# An insulating layer grows at a metal contact

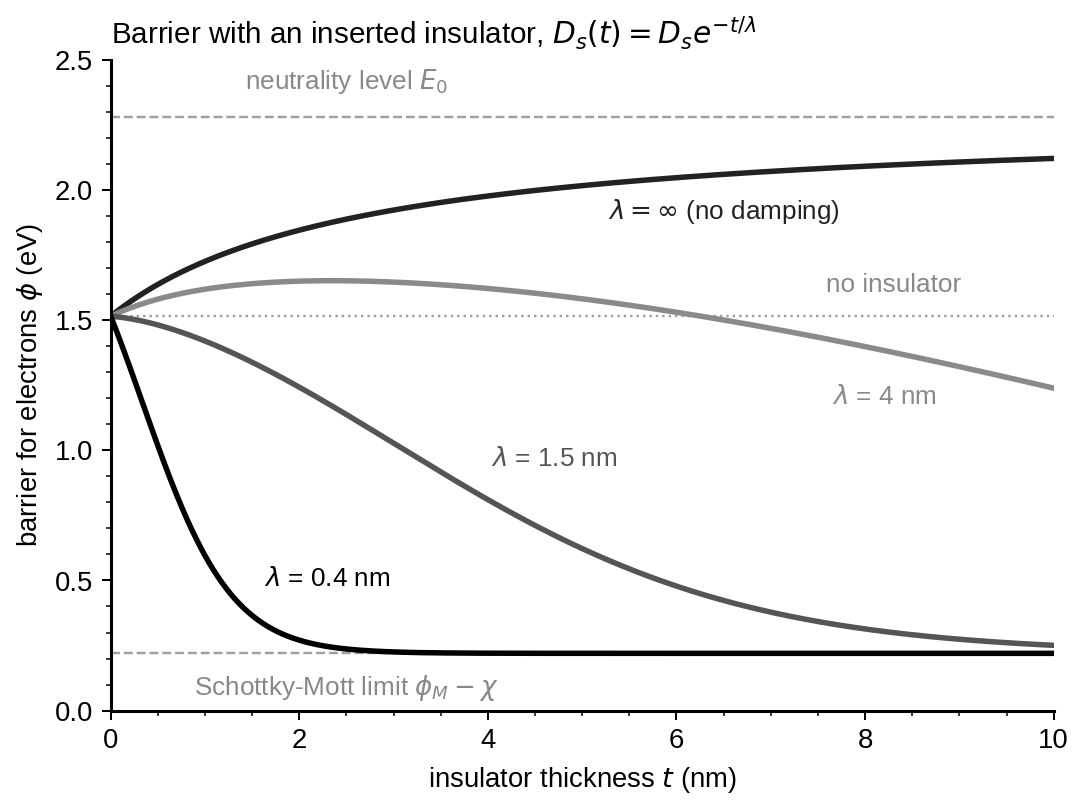

Let an insulating layer grow between a metal and a semiconductor resembling gallium nitride. In this model, electrons in interface states hold the barrier $\phi$ above the Schottky-Mott limit. Their influence depends on the density of states multiplied by their electrical separation from the metal.

Follow the layer along the curve for $\lambda = 4$ nm. Each added slice increases the separation, but also thins out the states, whose density falls as $e^{-t/\lambda}$. At first the separation wins and the barrier rises. At the summit the two effects balance. Only after the curve recrosses the dotted line has the layer lowered the original barrier.

What sets the summit? A thin interface layer was there from the start: 0.37 nm thick, with relative permittivity 1.9. Expressed as a thickness of the new insulator, of permittivity 8.5, it counts as

$$t_0 = 0.37\ \text{nm} \times \frac{8.5}{1.9} \approx 1.7\ \text{nm}.$$

One more nanometre raises the separation by the fraction $1/(t_0+t)$ and lowers the density by $1/\lambda$, both as initial rates. They balance when $t_0+t=\lambda$. Add $t_0$ to the summit's position on the axis to check this.

For $\lambda = 1.5$ nm, $t_0$ already exceeds $\lambda$, so even the first slice lowers the barrier.

Cost: the run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
